# Effective mass and subband edge from two Fermi-level readings

**Readings.** I have a gated AlN/GaN channel at 500 K and two pairs of sheet density $n$ and Fermi level $\varepsilon$. The values are made for this exercise and rounded as data are. Energies are counted upward from the conduction-band edge of GaN at the interface.

| reading | $n$ (cm$^{-2}$) | $\varepsilon$ (eV) |
|---|---|---|
| 1 | 3.0 × 10¹³ | 0.609 |
| 2 | 10¹² | 0.201 |

The stated standard errors are 3 meV for each level, 2 % for each density and 5 K for the temperature. I take these errors as independent; the temperature error is shared by both readings.

I want the effective mass $m$ and the subband edge $E_0$.

**Model.** I assume one occupied parabolic subband with twofold spin degeneracy, in thermal equilibrium. I also assume that the confining well keeps its shape between the readings, so that $E_0$ and $m$ are the same in both.

## From density to Fermi level

In two dimensions the states per area up to kinetic energy $E=\hbar^2k^2/2m$ number $2\,\pi k^2/(2\pi)^2=mE/(\pi\hbar^2)$. The density of states is therefore the constant $m/(\pi\hbar^2)$ above $E_0$. With the Fermi function,

$$n=\frac{m}{\pi\hbar^2}\int_{E_0}^{\infty}\frac{dE}{e^{(E-E_F)/kT}+1}=\frac{m\,kT}{\pi\hbar^2}\ln\!\left[1+e^{(E_F-E_0)/kT}\right].$$

I define

$$x=\frac{\pi\hbar^2 n}{m\,kT},\qquad u(x)=\ln(e^x-1),$$

and solve for the Fermi level:

$$E_F-E_0=kT\,u(x)=kT\ln\!\left[\exp\!\left(\frac{\pi\hbar^2 n}{m\,kT}\right)-1\right].$$

Since $u(x)-x=\ln(1-e^{-x})\to0$ for $x\to\infty$, the degenerate limit is $E_F-E_0\to\pi\hbar^2n/m$. Since $(e^x-1)/x\to1$ for $x\to0$, the dilute limit is the Boltzmann form $kT\ln x$.

## Removing the unknown edge

Subtracting the two readings cancels $E_0$:

$$D\equiv\frac{\varepsilon_1-\varepsilon_2}{kT}=u(x_1)-u(x_2),\qquad x_i=\frac{\pi\hbar^2n_i}{m\,kT}.$$

The one unknown left is $m$. Before solving, I check that there is one root. I need

$$y(x)\equiv x\,u'(x)=\frac{x}{1-e^{-x}},\qquad y'(x)=\frac{e^{-x}(e^x-1-x)}{(1-e^{-x})^2}>0 .$$

At fixed densities, lowering $m$ raises both $x_i$ by the same factor, and the right-hand side changes at the rate

$$\frac{d[u(x_1)-u(x_2)]}{d\ln(1/m)}=y_1-y_2\equiv S>0,$$

because $x_1>x_2$. The right-hand side climbs from $\ln(n_1/n_2)$ at large $m$ without bound as $m\to0$. A solution thus exists, and is unique, when $D>\ln(n_1/n_2)$. My readings give $D=$ 9.47 against $\ln(n_1/n_2)=$ 3.40, so the condition is met.

## Solution

Solving numerically, with $m_e$ the free-electron mass, I find

$$m/m_e=\;$$ 0.200

The edge follows from $E_0=\varepsilon_2-kT\,u(x_2)$, which gives $E_0=$ 0.250 eV. Both are parameters of the model fitted to made-up readings.

With $m$ known, I can compare the full expression with its two limits:

| reading | $x$ | $E_F-E_0$ (meV) | degenerate form (meV) | Boltzmann form (meV) |
|---|---|---|---|---|
| 1 | 8.33 | 358.9 | 358.9 | 91.3 |
| 2 | 0.278 | -49.1 | 12.0 | -55.2 |

In reading 2 the Fermi level lies below the subband edge, which the degenerate form cannot give, since $\pi\hbar^2n/m$ is positive.

The full expression leaves the Boltzmann form and joins the degenerate form as the density rises. Plotted is $E_F-E_0$ against $n$ at 500 K with the fitted mass of 0.200 $m_e$, together with the two readings measured from the fitted edge. Reading 1 lies where the full and degenerate curves have merged, reading 2 where the full curve is still close to the Boltzmann form.

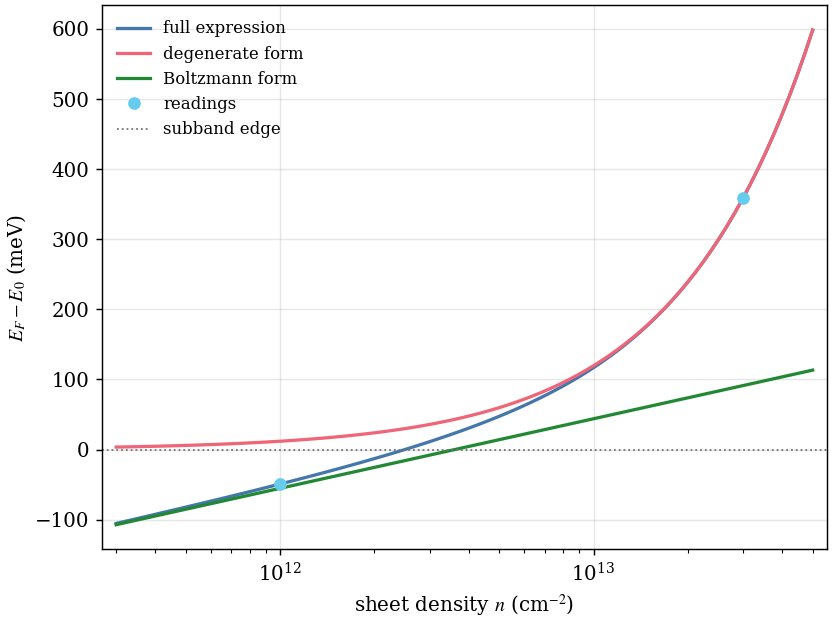

I also try the degenerate form on both readings. It yields

$$m_{\rm deg}=\frac{\pi\hbar^2(n_1-n_2)}{\varepsilon_1-\varepsilon_2},$$

or 0.170 $m_e$, with an edge at 0.187 eV. The mass comes out too low for a reason I can prove: $u'(x)=1/(1-e^{-x})>1$, hence $D>x_1-x_2$, and this inequality is the same as $m>m_{\rm deg}$.

## How the data errors carry through

I vary every quantity in $D=u(x_1)-u(x_2)$ to first order. On the left,

$$dD=\frac{d\varepsilon_1-d\varepsilon_2}{kT}-D\frac{dT}{T}.$$

On the right, $du(x_i)=y_i\,dx_i/x_i$ with $dx_i/x_i=dn_i/n_i-dm/m-dT/T$. Equating the two and solving for the mass,

$$\frac{dm}{m}=\frac1S\left[-\frac{d\varepsilon_1-d\varepsilon_2}{kT}+y_1\frac{dn_1}{n_1}-y_2\frac{dn_2}{n_2}+(D-S)\frac{dT}{T}\right].$$

For the edge, I start from

$$dE_0=d\varepsilon_2-kT\,u_2\frac{dT}{T}-kT\,y_2\frac{dx_2}{x_2},\qquad u_i\equiv u(x_i).$$

Inserting $dm/m$ and using $D=u_1-u_2$,

$$dE_0=\frac{y_1\,d\varepsilon_2-y_2\,d\varepsilon_1}{S}+\frac{kT}{S}\left[y_1y_2\left(\frac{dn_1}{n_1}-\frac{dn_2}{n_2}\right)+(y_2u_1-y_1u_2)\frac{dT}{T}\right].$$

Two checks on the signs. A common shift of both levels leaves $m$ alone and moves $E_0$ by the same shift. A common scale error of both densities changes $m$ by the same fraction and leaves $E_0$ alone, as it must, because $n$ and $m$ enter through $n/m$.

Putting in one standard error at a time, I get these magnitudes:

| source | error of $m$ (%) | error of $E_0$ (meV) |
|---|---|---|
| $\varepsilon_1$ | 0.97 | 0.48 |
| $\varepsilon_2$ | 0.97 | 3.5 |
| $n_1$ | 2.3 | 1.1 |
| $n_2$ | 0.32 | 1.1 |
| $T$ | 0.32 | 1.1 |
| root of summed squares | 2.7 | 4.0 |

The largest entry for the mass comes from the high density $n_1$, and the largest for the edge from the low-density level $\varepsilon_2$. To sharpen $m$ I would first remeasure $n_1$; to sharpen $E_0$, $\varepsilon_2$.

The errors of $\varepsilon_1$ and $E_0$ are correlated, so for the filling $\eta_1=\varepsilon_1-E_0$ I subtract differentials before squaring:

$$d\eta_1=\frac{y_1}{S}(d\varepsilon_1-d\varepsilon_2)-\frac{kT}{S}\left[y_1y_2\left(\frac{dn_1}{n_1}-\frac{dn_2}{n_2}\right)+(y_2u_1-y_1u_2)\frac{dT}{T}\right].$$

**Inferred values, with one standard error:**

- effective mass: 0.200 ± 0.005 $m_e$
- subband edge: 0.250 ± 0.004 eV
- Fermi level above the edge at 3.0 × 10¹³ cm$^{-2}$: 0.359 ± 0.005 eV